# A 2p electron that behaves like a heavier particle

Replace the electron of a one-electron ion by a muon and the Coulomb attraction stays the same, but the kinetic energy of any given wavefunction falls by the mass ratio. The cloud contracts and the level sinks. A 2p$_{1/2}$ electron in Na$^{10+}$ can be put through the same process without changing the particle, just by changing the basis of a four-component calculation.

Here its large component is a single Gaussian, $re^{-ar^2}$ times the p$_{1/2}$ angular part, around a point nucleus, with the speed of light $c$ taken to infinity. A larger exponent $a$ means a smaller cloud. The kinetic energy is built through the small component, which needs the radial function $(3-2ar^2)e^{-ar^2}$. The balanced basis contains it. The spherical basis has no $r^2e^{-ar^2}$ with s symmetry, so part of the kinetic energy is lost.

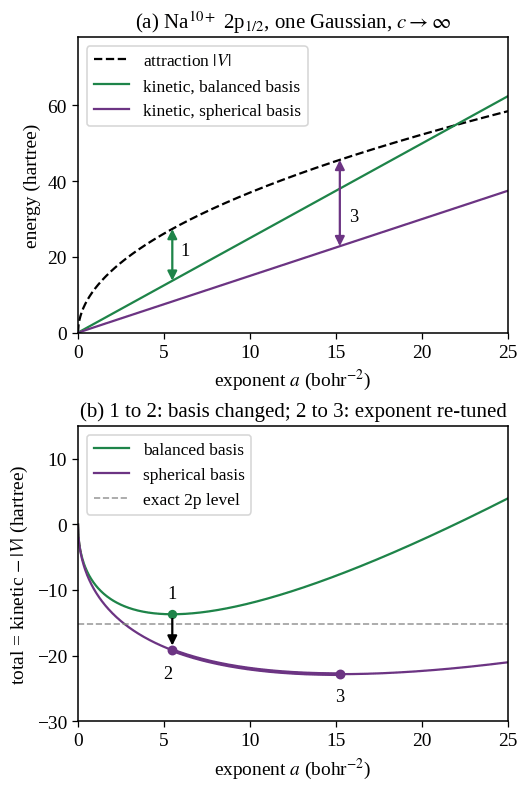

**The change of "mass".** Compare the two straight lines in (a) at $a=20$. Their heights have the ratio 5 to 3, so the electron now acts like a particle of mass $5/3$. From 1 to 2 in (b) its cloud is held fixed and the attraction cannot change. The whole drop is therefore the gap between the green and purple lines in (a), at the exponent of arrow 1.

**The contraction.** From 2 to 3 the cloud is free to shrink. In (a), between the exponents of the two arrows, the attraction grows by 18.3 hartree, while the purple kinetic energy grows by only 14.6. The difference, 3.7 hartree, is the further descent in (b).

**What carries over.** For a true heavy particle, the radius scales as $1/m$ and the best exponent as $m^2$. Points 1 and 3 should then have exponents in the ratio $(5/3)^2\approx2.8$; check this on the horizontal axis. The virial theorem survives too: each double arrow in (a) starts at half the height of its tip, so kinetic energy is half the attraction at both minima.

**What changes.** A real particle of mass $5/3$ would have its own exact 2p level, at $-\tfrac53\cdot\tfrac{Z^2}{8}\approx-25.2$ hartree for $Z=11$. Point 3 would lie safely above it, as the variational principle requires. But our particle is still an electron, and its exact level remains the grey dashed line. Follow the three points relative to that line: the electron starts above it, crosses it when the basis changes, and moves further away when the exponent is "optimized". Minimizing the energy has made the error larger.

The mass is also peculiar in two ways. It depends on the total angular momentum $j$, which decides which small function is needed: for 2p$_{3/2}$ the spherical basis contains that function, and the electron keeps its ordinary mass. And it belongs to the single Gaussian. With eight well-chosen exponents and the real value of $c$, the two bases agree on the 2p$_{1/2}$ energy to about 0.0002 hartree, whereas a muon stays heavy in any basis.